## Groove depth and energy ratio from two trapping radii

### Problem

Two pieces of one freestanding Cu foil, of thickness $h$, contain circular grains whose boundaries run through the thickness. On piece A both faces carry grooves along the boundaries. On piece B one face is grooved and the other is flat. In each piece, grains below a threshold in-plane radius shrink away and larger ones stay. The radius is measured at the groove root.

The values below are made for this exercise. The uncertainties are standard uncertainties and are independent.

| Quantity | Value (nm) | Uncertainty (nm) |
|---|---|---|
| Foil thickness $h$ | 200 | 2 |
| Threshold radius $R_2$, both faces grooved | 540 | 6 |
| Threshold radius $R_1$, one face grooved | 1150 | 10 |

Find the ratio $q=\gamma_s/\gamma_b$ of surface energy to grain-boundary energy, the groove depth $d$ and the flank angle $\beta$, with their uncertainties.

### Premises

Both energies are isotropic. The grooves formed while the boundaries stood normal to the foil, and they are static from then on. All have the same depth $d$, measured from the flat face to the root, and the slope of their flanks does not increase away from the root. At the flat face of piece B the surface energy is the same on either grain.

Vertical force balance at the root of a forming groove fixes the angle $\beta$ between flank and foil plane:

$$2\gamma_s\sin\beta=\gamma_b,\qquad \sin\beta=\frac{1}{2q}.$$

### Shape of a trapped boundary

A boundary driven by its own curvature is at rest when its total curvature, the sum of the two principal curvatures, is zero. Let $r(z)$ be its radius at height $z$ above the midplane. The in-plane and through-thickness curvatures then balance:

$$\frac{r''}{(1+r'^2)^{3/2}}=\frac{1}{r\,(1+r'^2)^{1/2}}.$$

The solution symmetric about the midplane is the catenoid $r=a\cosh(z/a)$, with waist radius $a$. Let $H$ be the distance between the two groove roots and put $u=H/(2a)$. The radius at the roots is

$$R=a\cosh u=H\,\frac{\cosh u}{2u}.$$

The boundary leans from the foil normal by an angle $\theta$ at the roots, where $\tan\theta=r'=\sinh u$, so

$$\sin\theta=\tanh u.$$

### Release from the groove

Move both rims of the boundary inward along the flanks by a small distance $\delta x$. In the $(r,z)$ plane the upper rim moves by $(-\cos\beta,\ \sin\beta)\,\delta x$. The unit vector tangent to the boundary and pointing out of it at this rim is $(\sin\theta,\ \cos\theta)$. Because the total curvature is zero, the first-order change in area comes from the rims alone. Their two equal contributions give

$$\delta A=4\pi R\,(\cos\theta\sin\beta-\sin\theta\cos\beta)\,\delta x=4\pi R\sin(\beta-\theta)\,\delta x.$$

The free surface contributes no energy change, since its energy is the same on both grains and its shape is fixed. The energy change is therefore $\gamma_b\,\delta A$. The rim is held for $\theta<\beta$ and released for $\theta>\beta$.

Next, relate the angle to the radius. From

$$\frac{d}{du}\left(\frac{\cosh u}{2u}\right)=\frac{u\sinh u-\cosh u}{2u^2},$$

$R/H$ falls with rising $u$ as long as $u\tanh u<1$. This is the branch that starts from the straight wall at $u=0$. On it a larger grain has a smaller $\theta$, so the grain is trapped when its radius exceeds the value at $\theta=\beta$. With $\tanh u=\sin\beta=1/(2q)$ this value is

$$R_c=KH,\qquad K=\frac{\cosh u}{2u}=q\,\frac{\sinh u}{u}.$$

For small $\beta$, $\sinh u/u\to1$. If also $d\ll h$, then $H\to h$ and the threshold becomes $R_c=h\gamma_s/\gamma_b$.

### One grooved face

At the flat face, the rim condition with $\beta=0$ gives $\theta=0$, so the boundary meets that face at a right angle. The waist of the catenoid lies there. Reflection in the flat face produces a boundary with two grooved ends and twice the span. The threshold is thus $K$ times twice the distance from the flat face to the root. For equal spans, a groove on one face doubles the threshold radius.

The spans of the two pieces differ by one groove depth:

$$R_2=K(h-2d),\qquad R_1=2(h-d)K.$$

### Inversion

Subtracting the first equation from the second eliminates $d$. Forming $R_1/2-R_2=Kd$ then isolates the depth:

$$K=\frac{R_1-R_2}{h},\qquad d=\frac{h}{2}\,\frac{R_1-2R_2}{R_1-R_2}.$$

The departure from exact doubling thus measures the groove depth. The data give $K=$ 3.05 and $d=$ 11.5 nm.

Solving the two threshold equations together means finding the depth at which both pieces require the same $K$. The plot shows the $K$ required by each piece against a trial depth $d$, with $h=$ 200 nm, $R_2=$ 540 nm and $R_1=$ 1150 nm held fixed. The curves cross at the inferred pair of values, while at $d=0$ they disagree and both lie below the inferred $K$.

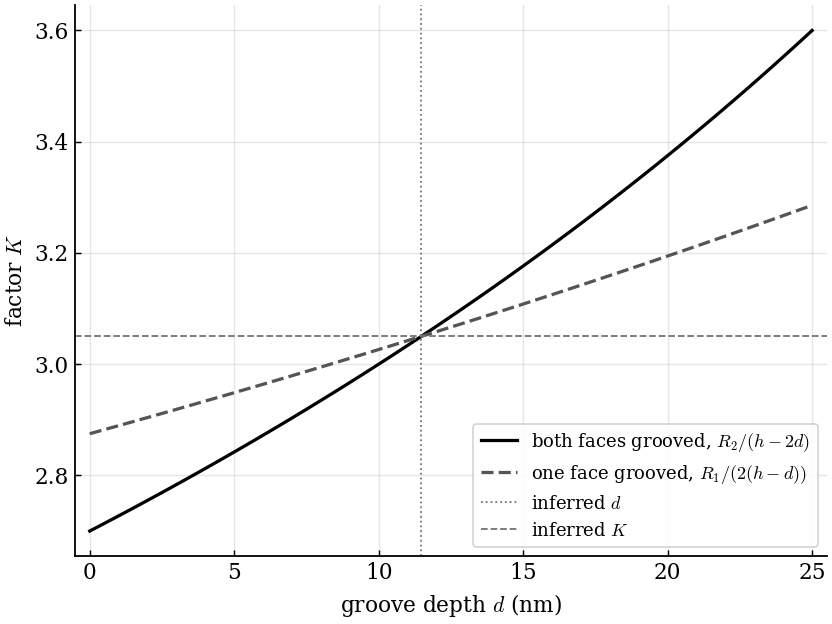

Solving $\cosh u/(2u)=K$ on the branch $u\tanh u<1$ gives $u=$ 0.1662. Then $q=1/(2\tanh u)=$ 3.04, and $\beta=\arcsin(\tanh u)=$ 9.48°.

### How the data errors carry through

Write $D=R_1-R_2$, and let $\sigma_1$, $\sigma_2$ and $\sigma_h$ be the uncertainties of $R_1$, $R_2$ and $h$. To first order in independent errors,

$$\left(\frac{\sigma_K}{K}\right)^2=\frac{\sigma_1^2+\sigma_2^2}{D^2}+\frac{\sigma_h^2}{h^2}.$$

The derivatives of the depth are

$$\frac{\partial d}{\partial R_1}=\frac{hR_2}{2D^2},\qquad \frac{\partial d}{\partial R_2}=-\frac{hR_1}{2D^2},\qquad \frac{\partial d}{\partial h}=\frac dh,$$

so that

$$\sigma_d^2=\left(\frac{h}{2D^2}\right)^2\left(R_2^2\sigma_1^2+R_1^2\sigma_2^2\right)+\left(\frac dh\right)^2\sigma_h^2.$$

A small error in $R_2$ shifts $d$ by $R_1/R_2=$ 2.13 times as much as an equal error in $R_1$. With the stated uncertainties, $R_2$ contributes more to $\sigma_d$ than $R_1$ does, although its own uncertainty is smaller.

The energy ratio depends on the data through $K$. Dividing $dq/du=-1/(2\sinh^2u)$ by $dK/du$ gives

$$\sigma_q=\frac{u^2}{\sinh^2u\,(\cosh u-u\sinh u)}\,\sigma_K.$$

Here the factor before $\sigma_K$ is 1.005. From $\sin\beta=1/(2q)$ follows, in radians,

$$\sigma_\beta=\frac{\sigma_q}{2q^2\cos\beta}.$$

The errors of $K$ and $d$ are correlated, because both come from the same three readings:

$$\operatorname{cov}(K,d)=\frac{R_2\sigma_1^2+R_1\sigma_2^2}{2D^2}-\frac{Kd}{h^2}\,\sigma_h^2.$$

The correlation coefficient is 0.80. A quantity computed from both $K$ and $d$ therefore needs this covariance in its error estimate.

### Result

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $\gamma_s/\gamma_b$ | 3.04 | 0.066 |
| Groove depth $d$ (nm) | 11.5 | 2.4 |
| Flank angle $\beta$ (degrees) | 9.48 | 0.21 |

The depth is 4.9 times its standard uncertainty. Setting $d=0$ and using piece A alone would give $R_2/h=$ 2.70 in place of $K$. Since $R_2/h=K(1-2d/h)$, this estimate is low by 11.5 %, which exceeds the relative uncertainty of $K$, 2.2 %. The second piece removes this bias. The inferred values belong to the exercise data and the stated model.